# Quadratic length law for pulse edges in skin-effect cable

## Statement

Let a matched cable of length $\ell$ have the voltage transfer function $e^{-st_d}H(s)$, where $s$ is the Laplace variable, $t_d$ is a pure delay, and the excess transfer function is

$$H(s)=e^{-B\ell\sqrt{s}},\qquad B>0, \tag{1}$$

with the principal square root. Count the time $t$ from the end of the delay. A unit voltage step at the input then emerges as

$$v(t)=\operatorname{erfc}\!\left(\frac{B\ell}{2\sqrt{t}}\right),\qquad t>0, \tag{2}$$

and its rise time from 10 to 90 percent of the final value is

$$t_r=\kappa\,(B\ell)^2, \tag{3}$$

where $\kappa$ = 31.5. Doubling the length quadruples the rise time. Sections joined without reflection combine through the square roots of their rise times:

$$\sqrt{t_r}=\sum_i\sqrt{t_{r,i}}. \tag{4}$$

Adding the rise times of $N$ equal sections in quadrature is wrong, and gives a result too small by the factor $N^{3/2}$.

## Premises and model cable

The cable is a uniform coaxial line with inner-conductor radius $a$ and inner shield radius $b$. The premises are:

- The line obeys the telegrapher's equations and is terminated in its characteristic impedance at every frequency.
- The dielectric is lossless, with constant relative permittivity $\varepsilon_r$.
- The conductors are smooth, nonmagnetic and ohmic, with resistivity $\rho$. Each is treated as a planar half-space, which presupposes a field penetration depth small against the inner radius and the shield thickness.
- The propagation constant is kept to first order in the ratio of skin impedance to external inductive impedance. The resulting form (1) defines the model at all $s$.

As an example, a thin flexible cable carries the pulses of an electrostatic-discharge test to wafer probes, which are taken as a matched load. Its assumed parameters are $a$ = 0.25 mm, $b$ = 0.8 mm, $\varepsilon_r$ = 2 and $\rho$ = 2 × 10⁻⁸ Ω m. All cable figures below belong to this model. Equations (7) and (8) below give a lossless-line impedance $Z_0$ = 49.3 Ω and $B^2$ = 1.80 ps/m².

The run has length $\ell$ = 2 m and consists of $N$ = 4 equal sections of length $\ell_0$ = 0.50 m. With an ideal step at the input, the rise time at the probes is required to stay below $t_{\max}$ = 100 ps.

## A wrong attempt

**The following argument is wrong, and so is its answer.**

**Line 1.** By (3), one section has the rise time $t_{\mathrm{sec}}=\kappa(B\ell_0)^2$, which is 14.2 ps.

**Line 2.** The sections are successive stages, so their rise times add in quadrature:

$$t_q^2=\sum_{i=1}^{N}t_{\mathrm{sec}}^2=N\,t_{\mathrm{sec}}^2\qquad\text{(wrong)}.$$

**Line 3.** With $N=\ell/\ell_0$, the rise time grows as the square root of the length:

$$t_q=t_{\mathrm{sec}}\sqrt{\ell/\ell_0}\qquad\text{(wrong)}.$$

**Wrong answer.** The edge at the probes takes 28.4 ps and meets the requirement. The cable could be extended to $\ell_0(t_{\max}/t_{\mathrm{sec}})^2$, or 24.8 m.

## The symptom

A uniform cable can be divided into sections on paper without any change to the cable, so its rise time cannot depend on $N$. Yet inserting $\ell_0=\ell/N$ into lines 1 and 2 gives

$$t_q=\sqrt{N}\,\kappa\left(\frac{B\ell}{N}\right)^2=\frac{\kappa(B\ell)^2}{N^{3/2}}. \tag{5}$$

The same model cable is assigned 227 ps when counted as one piece, 80.3 ps as two pieces and 3.55 ps as sixteen. As $N\to\infty$ the predicted rise time vanishes: imaginary cuts would turn a lossy cable into a distortionless one. The attempt contradicts itself, because line 1 uses a quadratic length law and line 3 arrives at a square-root law for the same cable.

## The faulty line

Line 1 is correct, and line 3 follows from line 2. **The fault is in line 2**, which uses the quadrature rule without its conditions.

The impulse responses of cascaded stages are convolved. If each is nonnegative, has unit area and has a finite variance in time, the variances add under convolution. If, in addition, the rise time is the same multiple of the standard deviation for each stage and for the cascade, as it is for Gaussian responses, the squared rise times add.

A skin-effect section has no finite variance. With $\beta$ denoting $B$ times the length of the piece considered, its impulse response, proved below, is

$$h(t)=\frac{\beta}{2\sqrt{\pi}\,t^{3/2}}\exp\!\left(-\frac{\beta^2}{4t}\right),\qquad t>0. \tag{6}$$

For $t\ge\beta^2$ the exponential is at least $e^{-1/4}$, so

$$t\,h(t)\ge\frac{\beta\,e^{-1/4}}{2\sqrt{\pi t}}.$$

The integral of the right side diverges at large $t$. The mean of $h$ is therefore infinite, and so is its second moment. The quantities that line 2 would have to add do not exist.

## Mended derivation

**Transfer function.** In a conducting half-space the tangential magnetic field obeys a diffusion equation and decays with depth $z$ as $\exp(-z\sqrt{\mu_0s/\rho})$. The current density is the magnitude of its depth derivative, so the surface impedance, the ratio of electric to magnetic field at the surface, is $\sqrt{\mu_0\rho s}$. Dividing by each conductor's circumference and adding gives a series impedance $K\sqrt{s}$ per unit length. This coefficient, the external inductance and the capacitance per unit length are

$$K=\frac{\sqrt{\mu_0\rho}}{2\pi}\left(\frac1a+\frac1b\right),\qquad L=\frac{\mu_0}{2\pi}\ln\frac ba,\qquad C=\frac{2\pi\varepsilon_0\varepsilon_r}{\ln(b/a)}. \tag{7}$$

To first order in $K/(L\sqrt{s})$, the propagation constant is

$$\gamma=\sqrt{(sL+K\sqrt{s})\,sC}\simeq s\sqrt{LC}+B\sqrt{s},\qquad B=\frac{K}{2Z_0},\qquad Z_0=\sqrt{\frac LC}. \tag{8}$$

A matched line transmits $e^{-\gamma\ell}$, which yields (1) and the delay $t_d=\ell\sqrt{LC}$.

**Cascade.** Without reflections the transfer functions multiply:

$$\prod_i e^{-\beta_i\sqrt{s}}=\exp\!\Big(-\sqrt{s}\sum_i\beta_i\Big). \tag{9}$$

The additive quantity is thus $\beta$. Any division of a uniform cable gives the same total, $\beta=B\ell$, which removes the symptom.

**Step response.** The substitution $x=\beta/(2\sqrt{t})$ turns the Laplace transform of (6), for real $s>0$, into

$$\int_0^\infty h(t)\,e^{-st}\,dt=\frac{2}{\sqrt{\pi}}J(q),\qquad J(q)=\int_0^\infty e^{-x^2-q^2/x^2}\,dx,\qquad q=\frac{\beta\sqrt{s}}{2}.$$

Differentiating under the integral and substituting $y=q/x$ gives $dJ/dq=-2J$. Since $J(0)=\sqrt{\pi}/2$, it follows that $J=(\sqrt{\pi}/2)\,e^{-2q}$. The transform is $e^{-\beta\sqrt{s}}$, which proves (6). The same substitution gives the step response:

$$v(t)=\int_0^t h(t')\,dt'=\frac{2}{\sqrt{\pi}}\int_{\beta/(2\sqrt{t})}^{\infty}e^{-x^2}\,dx=\operatorname{erfc}\!\left(\frac{\beta}{2\sqrt{t}}\right).$$

This is (2).

**Rise time.** Because $h>0$, the output rises monotonically from 0 to 1 and crosses each level once. Define $x_{10}$ and $x_{90}$ by $\operatorname{erfc}x_{10}=1/10$ and $\operatorname{erfc}x_{90}=9/10$. The roots are $x_{10}$ = 1.163 and $x_{90}$ = 0.08886. Each crossing occurs at $t=\beta^2/(4x^2)$, so

$$t_r=\frac{\beta^2}{4}\left(\frac{1}{x_{90}^2}-\frac{1}{x_{10}^2}\right)=\kappa\beta^2,$$

with $\kappa$ = 31.48. This proves (3). Inserting $\beta_i=\sqrt{t_{r,i}/\kappa}$ into the sum in (9) proves (4). For two sections,

$$t_r=t_{r,1}+t_{r,2}+2\sqrt{t_{r,1}\,t_{r,2}},$$

which exceeds even the plain sum of the two rise times. The correct replacement for line 2 is $t_r=N^2t_{\mathrm{sec}}$.

## Size of the error at the probes

Dividing (3) by (5) gives $t_r/t_q=N^{3/2}$, independent of $B$. For the model cable, built up section by section:

| Sections | Length (m) | Quadrature, wrong (ps) | Correct (ps) | Ratio |
|---|---|---|---|---|
| 2 | 1.0 | 20.1 | 56.8 | 2.83 |
| 3 | 1.5 | 24.6 | 128 | 5.20 |
| 4 | 2.0 | 28.4 | 227 | 8 |

After a delay of 9.43 ns, the output of the full run crosses 10 percent at 1.33 ps and 90 percent at 228 ps. The quadrature estimate falls short of the rise time by 87.5 percent. At a time $t_q$ after the 10 percent crossing, when the wrong attempt expects 90 percent, equation (2) gives 72.8 percent.

The correct rise time of 227 ps violates the 100 ps requirement that the wrong attempt declared met. By (3), the greatest admissible length is

$$\ell_{\max}=\frac{1}{B}\sqrt{\frac{t_{\max}}{\kappa}},$$

which is 1.33 m, against the wrong 24.8 m. Halving the run to two sections lowers the rise time to 56.8 ps and meets the requirement.

The correct rise time and the quadrature estimate agree only for a single section and then separate, with slopes 2 and 1/2 on logarithmic axes. Both are plotted against the length of the model cable, with the section length held at $\ell_0$ = 0.50 m. The correct curve crosses the 100 ps requirement at 1.33 m, while the wrong one stays below it up to 24.8 m.

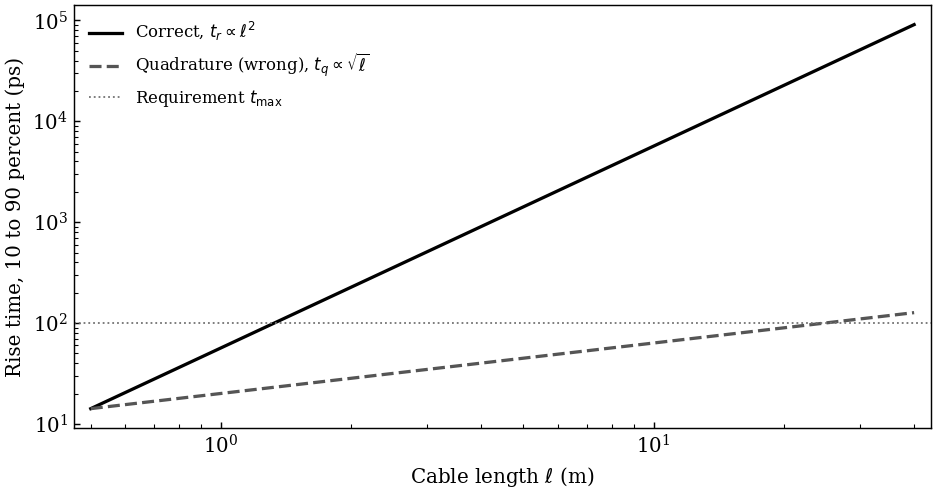

